Dear colleague,

With the channel of your 1.2 kV planar SiC MOSFET held on, the body junction starts to inject holes in the third quadrant at the current density and terminal drop

$$J_{\rm on}=\frac{V_{pn}}{R_c},\qquad V_{\rm on}=V_{pn}\left(1+\frac{R_d}{R_c}\right).\tag{1}$$

Here $V_{pn}$ is the forward bias of the junction itself at onset, $R_c$ is the specific resistance of the channel and JFET region in series, and $R_d$ is that of the drift layer. I derive (1) from circuit laws, then from carrier transport, and finally set out what each route assumes.

### Conventions

The device has an n-type channel, and its p-body is shorted to the source. The terminal drop $V=V_S-V_D$ is positive in the third quadrant, and the imposed current density $J$ is positive from source to drain. Each current density is a current divided by the active area, and each specific resistance is a resistance multiplied by that same area. The state is steady and the temperature $T$ is uniform. I write $q$ for the elementary charge and $V_T=k_BT/q$.

Current reaches the top of the drift layer by two parallel paths. One runs through the channel and the JFET region, which is the n-type neck between neighbouring p-bodies. The other crosses the junction between the p-body and the drift layer. The combined current then passes through the drift layer to the drain.

### First route: Kirchhoff's laws with a threshold junction

Let $J_c$ be the current density in the channel path, $J_b$ that through the body junction, and $V_j$ the drop common to both. Kirchhoff's laws and Ohm's law give

$$J=J_c+J_b,\qquad V_j=R_cJ_c,\qquad V=V_j+R_dJ.\tag{2}$$

I treat the junction as a threshold element, which blocks below $V_{pn}$ and holds that drop while it conducts:

$$J_b\ge0,\qquad V_j\le V_{pn},\qquad J_b\,(V_{pn}-V_j)=0.\tag{3}$$

Eliminating $J_c$ from (2) gives $V_j=R_c(J-J_b)$, and (3) leaves two cases.

In the blocking case $J_b=0$, so $V_j=R_cJ$ and $V=(R_c+R_d)J$. The condition $V_j\le V_{pn}$ admits this state for $J\le V_{pn}/R_c$.

In the conducting case $J_b>0$, which forces $V_j=V_{pn}$. The channel path then carries $V_{pn}/R_c$ and the junction carries the remainder. That remainder is positive for $J>V_{pn}/R_c$.

The two ranges cover all positive $J$ without overlap, so each current has one state, with

$$J_b=\max\left(0,\;J-\frac{V_{pn}}{R_c}\right).\tag{4}$$

Injection starts at the boundary between the ranges, $J_{\rm on}=V_{pn}/R_c$. The terminal drop there is

$$V_{\rm on}=(R_c+R_d)\,\frac{V_{pn}}{R_c}=V_{pn}\left(1+\frac{R_d}{R_c}\right),$$

which completes (1). Below onset the junction receives the fraction $R_c/(R_c+R_d)$ of the terminal drop, so it is still blocking when your voltmeter reads $V_{pn}$. In the limit of a closed channel, $R_c\to\infty$, the onset moves to $J_{\rm on}\to0$ and $V_{\rm on}\to V_{pn}$.

### Second route: quasi-Fermi potentials and carrier transport

Now I drop the threshold element and calculate the hole density. The drift layer occupies $0\le x\le W$, with $x=0$ at the edge of the junction's depletion layer, where the JFET region also ends. It has a uniform density $N$ of ionised donors and is quasi-neutral, so the electron and hole densities obey $n=N+p$. The mobilities $\mu_n$ and $\mu_p$ are constant.

Let $\psi$ be the electrostatic potential, $\phi_n$ and $\phi_p$ the quasi-Fermi potentials, and $n_i$ the intrinsic density. Boltzmann statistics give

$$n=n_ie^{(\psi-\phi_n)/V_T},\qquad p=n_ie^{(\phi_p-\psi)/V_T},\qquad np=n_i^2e^{(\phi_p-\phi_n)/V_T}.\tag{5}$$

With a prime for $d/dx$, the field $E=-\psi'$ and $n'=p'$, the current densities are

$$J_n=-q\mu_nn\phi_n'=q\mu_n(nE+V_Tp'),\qquad J_p=-q\mu_pp\phi_p'=q\mu_p(pE-V_Tp').\tag{6}$$

I take no recombination in the drift or depletion layer, no electron flow into the p-body, and hole entry at $x=0$ alone. Then $J_n$ and $J_p$ are independent of $x$, their sum is $J$, and the channel path carries all of $J_n$. At the source both quasi-Fermi potentials equal $V$. At the drain I set $\phi_n(W)=0$ and let the contact absorb holes, $p(W)=0$.

**The hole density at the junction.** I take $\phi_p$ to be flat through the p-body and the depletion layer, so $\phi_p(0)=V$. In a cell of area $A$, the electron current $AJ_n$ follows the channel path, which has conductivity $\sigma(s)$ and cross-section $S(s)$ at distance $s$ along it. Integrating the gradient of $\phi_n$ along this path gives

$$V-\phi_n(0)=R_cJ_n,\qquad R_c=A\int\frac{ds}{\sigma(s)S(s)}.$$

The drop along the electron path is therefore the splitting $\phi_p-\phi_n$ at $x=0$, and (5) becomes

$$p(0)\,[N+p(0)]=n_i^2\exp\left(\frac{R_cJ_n}{V_T}\right).\tag{7}$$

The hole density rises continuously and monotonically with $J_n$. I define onset as the state in which $p(0)=\eta N$, for a chosen small injection level $\eta$. With $n_i^2=N_cN_ve^{-E_g/k_BT}$, where $E_g$ is the gap and $N_c$, $N_v$ are the effective densities of states, (7) gives

$$J_n=\frac{V_{pn}}{R_c},\qquad V_{pn}\equiv\frac{E_g}{q}+V_T\ln\frac{\eta(1+\eta)N^2}{N_cN_v}.\tag{8}$$

I require $\eta N$ to exceed the equilibrium hole density, so that $V_{pn}>0$.

**The total current.** Eliminating $E$ between the two currents in (6) gives

$$\frac{J_p}{q\mu_p}=\frac{J_n}{q\mu_n}\,\frac{p}{N+p}-V_T\,\frac{N+2p}{N+p}\,p'.\tag{9}$$

This is an autonomous first-order equation for $p(x)$, so a solution with $p'=0$ at one point is constant everywhere. Since $p$ goes from $\eta N$ to zero, it falls monotonically, and $0\le p\le\eta N$. Both terms on the right of (9) are then non-negative, and $J_p>0$.

Define $R_d=W/(q\mu_nN)$, the specific resistance of the layer without holes. Integrating (9) from $0$ to $W$ and dividing by $J_nW/(q\mu_n)=NJ_nR_d$ gives

$$\frac{\mu_nJ_p}{\mu_pJ_n}=\frac1W\int_0^W\frac{p\,dx}{N+p}+\frac{V_T}{J_nR_d}\,\bigl[2\eta-\ln(1+\eta)\bigr].$$

The first term is below $\eta$, and the square bracket is below $2\eta$. With $J_n$ from (8), the total current at onset obeys

$$\frac{V_{pn}}{R_c}<J<\frac{V_{pn}}{R_c}(1+\varepsilon),\qquad \varepsilon=\eta\,\frac{\mu_p}{\mu_n}\left(1+\frac{2V_TR_c}{V_{pn}R_d}\right).\tag{10}$$

**The terminal drop.** Following $\phi_n$ from source to drain, with (6) in the drift layer, gives

$$V=R_cJ_n+\frac{J_n}{q\mu_n}\int_0^W\frac{dx}{N+p}.$$

The holes in the denominator express the conductivity modulation. Because $N\le N+p\le(1+\eta)N$, the drop at onset obeys

$$V_{pn}\left(1+\frac{R_d}{(1+\eta)R_c}\right)\le V\le V_{pn}\left(1+\frac{R_d}{R_c}\right).\tag{11}$$

The lower bound in (10) and the upper bound in (11) are the two expressions in (1). The current exceeds $J_{\rm on}$ by a fraction less than $\varepsilon$. The drop falls short of $V_{\rm on}$ by a fraction no greater than

$$\delta=\frac{\eta}{1+\eta}\,\frac{R_d}{R_c+R_d}.$$

### Numbers for a model of your device

I use the compiled 4H-SiC gap of 3.26 eV (Deguchi 2016, temperature not stated) and assume that it applies at 300 K. The other parameters are assumed values of a model: $N$ = 10¹⁶ cm⁻³, $W$ = 10 µm, $\sqrt{N_cN_v}$ = 2 × 10¹⁹ cm⁻³, $\mu_n$ = 800 cm²/(V s), $\mu_p$ = 100 cm²/(V s) and $\eta$ = 0.01. They give $R_d$ = 0.780 mΩ cm² and $V_{pn}$ = 2.75 V. Three assumed values of $R_c$, standing for three gate settings, give these onsets for the model:

| $R_c$ (mΩ cm²) | $J_{\rm on}$ (kA/cm²) | $V_{\rm on}$ (V) | $\varepsilon$ (%) | $\delta$ (%) |
|---|---|---|---|---|
| 1 | 2.75 | 4.89 | 0.128 | 0.434 |
| 2 | 1.37 | 3.82 | 0.131 | 0.278 |
| 4 | 0.687 | 3.28 | 0.137 | 0.162 |

Choosing $\eta$ ten times smaller lowers $V_{pn}$ by 59.8 mV, and hence lowers both $J_{\rm on}$ and $V_{\rm on}$ by 2.2 %.

Eliminating $R_c$ from (1) gives $V_{\rm on}=V_{pn}+R_dJ_{\rm on}$. If you vary $R_c$ with the gate at fixed temperature and fixed $\eta$, the onset points of (1) therefore lie on a straight line with intercept $V_{pn}$ and slope $R_d$. Lowering $R_c$ moves the onset up this line, to a higher current and a higher terminal drop.

The terminal drop $V$ given by (2) and (3) is plotted against $J$ for the three values of $R_c$, with $R_d$ = 0.780 mΩ cm² and $V_{pn}$ = 2.75 V held fixed. Each curve rises with slope $R_c+R_d$, passes $V_{pn}$ with the junction still blocking, and bends at its onset point, where it meets the line $V_{pn}+R_dJ$. Beyond onset the curves follow this line, since the circuit route leaves out conductivity modulation.

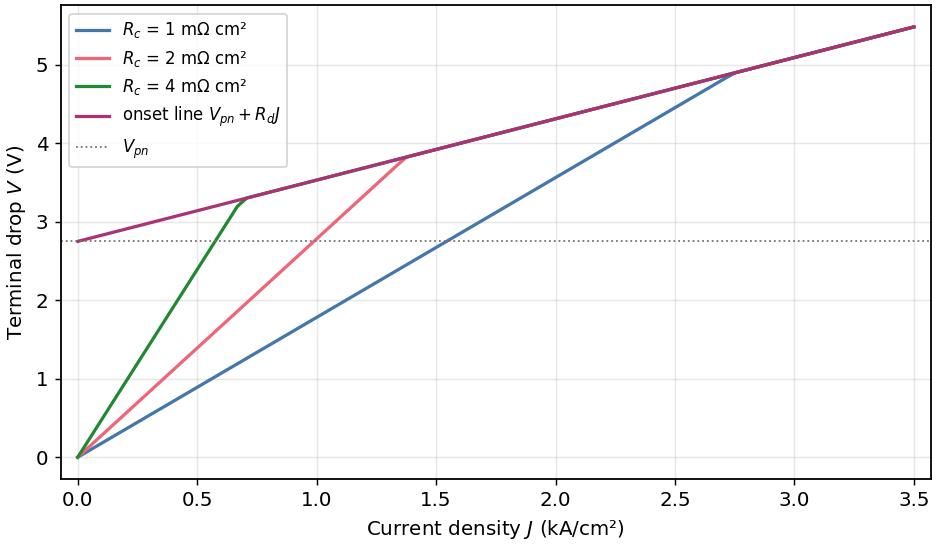

### What each route assumes

**Both routes** assume a steady, isothermal state and a body tied to the source without series resistance. They assign a single potential to the top of the drift layer, so that the junction and the channel path see the same drop. Both take $R_c$ to be independent of current, but each evaluates it at the drop $V_{pn}$ to locate the onset. For a nonlinear channel path with an increasing characteristic $J_c(V_j)$, the same steps thus give (1) with the chord resistance $R_c=V_{pn}/J_c(V_{pn})$.

**The circuit route** assumes the sharp threshold (3) and takes $V_{pn}$ as an input. It assumes an ohmic drift layer up to onset, and it uses no carrier statistics, mobilities or recombination law. Since $R_d$ is absent from (4), the onset current is independent of the drift resistance. The onset voltage contains the value of $R_d$ in the blocking state, before any holes have entered.

**The transport route** assumes Boltzmann statistics and a uniform, quasi-neutral, one-dimensional drift layer of fixed width, with ionised donors and constant mobilities. It also assumes a flat hole quasi-Fermi potential across the body and junction, hole entry at $x=0$, no electron flow into the body, no recombination before the drain, and a drain that absorbs holes. Onset is a convention here, fixed by $\eta$, and $V_{pn}$ follows from it through (8). This route gives (1) within the fractions $\varepsilon$ and $\delta$, so its range is $\varepsilon\ll1$ and $\delta\ll1$. Within those bounds the two routes give the same onset point when the threshold in (3) is set to the value in (8).